# Local vibrational mode of a light substitutional impurity in silicon

A light atom on a silicon site can vibrate above every frequency of the host lattice. This guide derives the condition for such a mode, counts the modes that satisfy it, and evaluates their frequency for $^{11}$B in compensated silicon. At each **Predict**, cover the lines below it and write down your answer first.

## 1. Premises and conventions

1. The crystal is harmonic. It has $N$ atoms in a cubic block of the diamond structure with periodic boundaries, and $N\to\infty$ at the end.
2. Every host atom has mass $M$. One atom, at site $0$, is replaced by an impurity of mass $m'$, with $0<m'<M$.
3. All force constants keep their host values. The substitution changes one mass and nothing else.
4. Compensating donors have supplied an electron to the boron acceptor, so it is B$^-$. The donors are far away, and coupling of the vibration to charge carriers is left out.

Frequencies $\omega$ and $\nu$ are angular frequencies. The wavenumber belonging to $\omega$ is $\omega/(2\pi c)$. The mass defect is

$$\varepsilon = 1-\frac{m'}{M},\qquad 0<\varepsilon<1 .$$

Let $\Phi$ be the $3N\times3N$ real symmetric matrix of force constants and $D=\Phi/M$. The eigenvalues of $D$ are the squared host frequencies $\omega_s^2$, with $0\le\omega_s\le\omega_m$, where $\omega_m$ is the top of the phonon band. The normalised density of states is

$$g(\nu)=\frac{1}{3N}\sum_{s=1}^{3N}\delta(\nu-\omega_s),\qquad \int_0^{\omega_m} g(\nu)\,d\nu=1 .$$

## 2. Moving the mass defect to one side

For displacements proportional to $\cos\omega t$, Newton's law at site $l$ reads

$$M_l\,\omega^2 \mathbf u_l=\sum_{l'}\Phi_{ll'}\mathbf u_{l'} .$$

Here $M_l=M$ at host sites and $M_0=m'=(1-\varepsilon)M$.

**Predict.** Divide by $M$ and keep the perfect crystal on the left. What remains on the right, and on which sites?

The missing inertia remains, on site $0$ alone:

$$(\omega^2-D)\,u=\varepsilon\,\omega^2 P_0u, \tag{1}$$

where $P_0$ keeps the three displacement components at site $0$ and sets all others to zero.

Now take $\omega>\omega_m$. No eigenvalue of $D$ equals $\omega^2$, so the inverse $G=(\omega^2-D)^{-1}$ exists, and

$$u=\varepsilon\,\omega^2\,G\,P_0u. \tag{2}$$

Reading off the components at site $0$ gives a problem of size three:

$$\mathbf u_0=\varepsilon\,\omega^2\,G_{00}\,\mathbf u_0. \tag{3}$$

## 3. Symmetry reduces the matrix to a number

**Predict.** $G_{00}$ is a $3\times3$ matrix. How many independent entries does the tetrahedral site leave it?

One. The host is unchanged by twofold rotations about the cubic axes through site $0$. Each of them reverses two Cartesian components, so every off-diagonal entry equals its own negative and vanishes. A threefold rotation about $[111]$ permutes $x,y,z$, so the diagonal entries are equal. Hence $G_{00}=\gamma\,\mathbf 1$.

To find $\gamma$, take the trace of $G$ over the whole crystal. Lattice translations connect the atoms of one sublattice, and inversion about a bond centre exchanges the two sublattices. Every atom therefore contributes the same amount, $3\gamma$. The trace is also the sum of the eigenvalues of $G$, so

$$3N\gamma=\sum_{s=1}^{3N}\frac{1}{\omega^2-\omega_s^2}
\quad\Longrightarrow\quad
\gamma=\int_0^{\omega_m}\frac{g(\nu)}{\omega^2-\nu^2}\,d\nu .$$

For fixed $\omega>\omega_m$ the integrand's factor $1/(\omega^2-\nu^2)$ is bounded and continuous on the band. The expression therefore carries over to the limiting density as $N\to\infty$.

If $\mathbf u_0$ were zero, equation (2) would give $u=0$, which is no mode. So $\mathbf u_0\neq0$, and equation (3) requires

$$\boxed{\;\varepsilon\,\omega^2\int_0^{\omega_m}\frac{g(\nu)}{\omega^2-\nu^2}\,d\nu=1,\qquad \omega>\omega_m\;} \tag{4}$$

**Predict.** How many independent modes belong to one root of (4)?

Three. When (4) holds, any vector $\mathbf u_0$ satisfies (3), and (2) then builds the full displacement pattern from it. Different vectors $\mathbf u_0$ give different patterns, and three of them are linearly independent. The mode is triply degenerate.

## 4. When does a root exist?

Write the condition as $\varepsilon f(\omega)=1$ with

$$f(\omega)=\int_0^{\omega_m}\frac{\omega^2g(\nu)}{\omega^2-\nu^2}\,d\nu .$$

**Predict.** Does $f$ rise or fall with $\omega$, and what is its limit at high frequency?

Differentiation under the integral gives

$$f'(\omega)=-2\omega\int_0^{\omega_m}\frac{\nu^2g(\nu)}{(\omega^2-\nu^2)^2}\,d\nu<0 ,$$

and $f\to1$ as $\omega\to\infty$. Thus $f$ falls steadily from its band-edge value $f(\omega_m^+)$ towards 1. Since $1/\varepsilon>1$, there is one root if

$$\varepsilon f(\omega_m^+)>1,$$

and none otherwise. If the band-edge value is finite, the impurity must be lighter than a threshold mass before the mode leaves the band.

**Check with a very light atom.** As $\varepsilon\to1$, the condition forces $f\to1$, hence $\omega\to\infty$. In that limit $\omega^2(f-1)\to\langle\nu^2\rangle$, the average of $\nu^2$ over $g$. Because $f-1=(1-\varepsilon)/\varepsilon$, it follows that

$$m'\omega^2\to M\langle\nu^2\rangle .$$

The symmetry argument of section 3, applied to $D$ in place of $G$, shows that $M\langle\nu^2\rangle$ is the diagonal force constant at site $0$. The light atom then oscillates as if its neighbours were held still.

## 5. A density of states that can be integrated by hand

A number requires a density $g$. Assume the model form

$$g(\nu)=\frac{16}{\pi\omega_m^4}\,\nu^2\sqrt{\omega_m^2-\nu^2},\qquad 0\le\nu\le\omega_m . \tag{5}$$

It is normalised, grows as $\nu^2$ at low frequency, and vanishes as a square root at the band top. These are the forms that three-dimensional acoustic branches and a quadratic band maximum produce.

Set $s=\omega^2/\omega_m^2>1$ and $\nu=\omega_m\sin\varphi$. Then

$$f=\frac{16s}{\pi}\int_0^{\pi/2}\frac{\sin^2\varphi\cos^2\varphi}{s-\sin^2\varphi}\,d\varphi .$$

With $t=\sin^2\varphi$, polynomial division gives

$$\frac{t(1-t)}{s-t}=t+s-1-\frac{s(s-1)}{s-t}.$$

The first three terms integrate to $\pi/4+\pi(s-1)/2$. For the last one, substitute $\tau=\tan\varphi$:

$$\int_0^{\pi/2}\frac{d\varphi}{s-\sin^2\varphi}
=\int_0^\infty\frac{d\tau}{s+(s-1)\tau^2}
=\frac{\pi}{2\sqrt{s(s-1)}} .$$

Adding the pieces,

$$f=8s\left[s-\tfrac12-\sqrt{s(s-1)}\right]
=4\left[s-\sqrt{s(s-1)}\right]^2 . \tag{6}$$

The second form follows by expanding the square.

**Predict.** The right side of (6) is a perfect square. What does that suggest doing with $\varepsilon f=1$?

Take the positive square root of both sides. With $r=\sqrt{\varepsilon}$,

$$2r\left[s-\sqrt{s(s-1)}\right]=1
\quad\Longrightarrow\quad
\sqrt{s(s-1)}=s-\frac{1}{2r}.$$

Squaring cancels $s^2$ and leaves a linear equation:

$$s\left(\frac1r-1\right)=\frac{1}{4r^2}
\quad\Longrightarrow\quad
s=\frac{1}{4r(1-r)} .$$

Squaring can introduce a false root, so the sign must be checked. The unsquared equation needs $s\ge1/(2r)$, which becomes $r\ge1/2$. The value $r=1/2$ gives $s=1$, the band edge itself. A mode above the band therefore requires $r>1/2$, and its frequency is

$$\boxed{\;\omega_L=\frac{\omega_m}{2\sqrt{\sqrt{\varepsilon}\,\bigl(1-\sqrt{\varepsilon}\bigr)}},\qquad \varepsilon>\tfrac14\;} \tag{7}$$

The threshold agrees with section 4: equation (6) gives $f(\omega_m^+)=4$. The light-atom limit agrees as well. The density (5) has $\langle\nu^2\rangle=\omega_m^2/2$, and (7) gives $m'\omega_L^2\to M\omega_m^2/2$ as $m'\to0$.

## 6. Numerical illustration: $^{11}$B in compensated silicon

The inputs are as follows.

| Quantity | Value | Origin |
|---|---:|---|
| Host mass $M$ | 28.0855 amu | given, mean atomic mass of Si |
| Impurity mass $m'$ | 11.0093 amu | given, $^{11}$B |
| TO wavenumber of Si | 517 cm$^{-1}$ | compiled value, 300 K, Ioffe Institute |

The model assumes that the band top $\omega_m$ lies at this TO wavenumber.

**Predict.** Before calculating, decide whether boron is light enough for the model to give a mode above the band.

The mass defect is $\varepsilon=$ 0.6080, which exceeds the threshold $1/4$, so the mode exists. Then $\sqrt\varepsilon=$ 0.7797, and the squared frequency ratio is

$\omega_L^2/\omega_m^2=$ 1.456.

Taking the square root gives $\omega_L/\omega_m=$ 1.207. Multiplying by the wavenumber of the band top yields

**$\omega_L/(2\pi c)=$ 624 cm$^{-1}$,**

or a quantum $\hbar\omega_L$ of 77.3 meV. The mode lies 107 cm$^{-1}$ above the top of the model band and is triply degenerate. This frequency is the result of the unchanged force constants, the assumed density (5) and the assumed band top.

The impurity mass $m'$ is varied in the plot of the local-mode wavenumber from (7), with the host mass fixed at 28.0855 amu and the band top at 517 cm$^{-1}$. The mode descends as the impurity gets heavier and meets the band top at the threshold mass $3M/4=$ 21.1 amu. The light-atom limit $m'\omega^2=M\omega_m^2/2$ follows it closely at small $m'$, but for $^{11}$B it already falls short, giving 584 cm$^{-1}$ instead of 624 cm$^{-1}$.

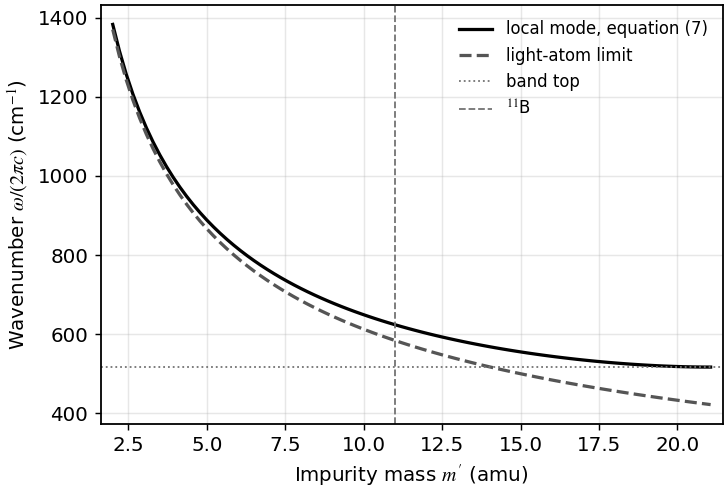

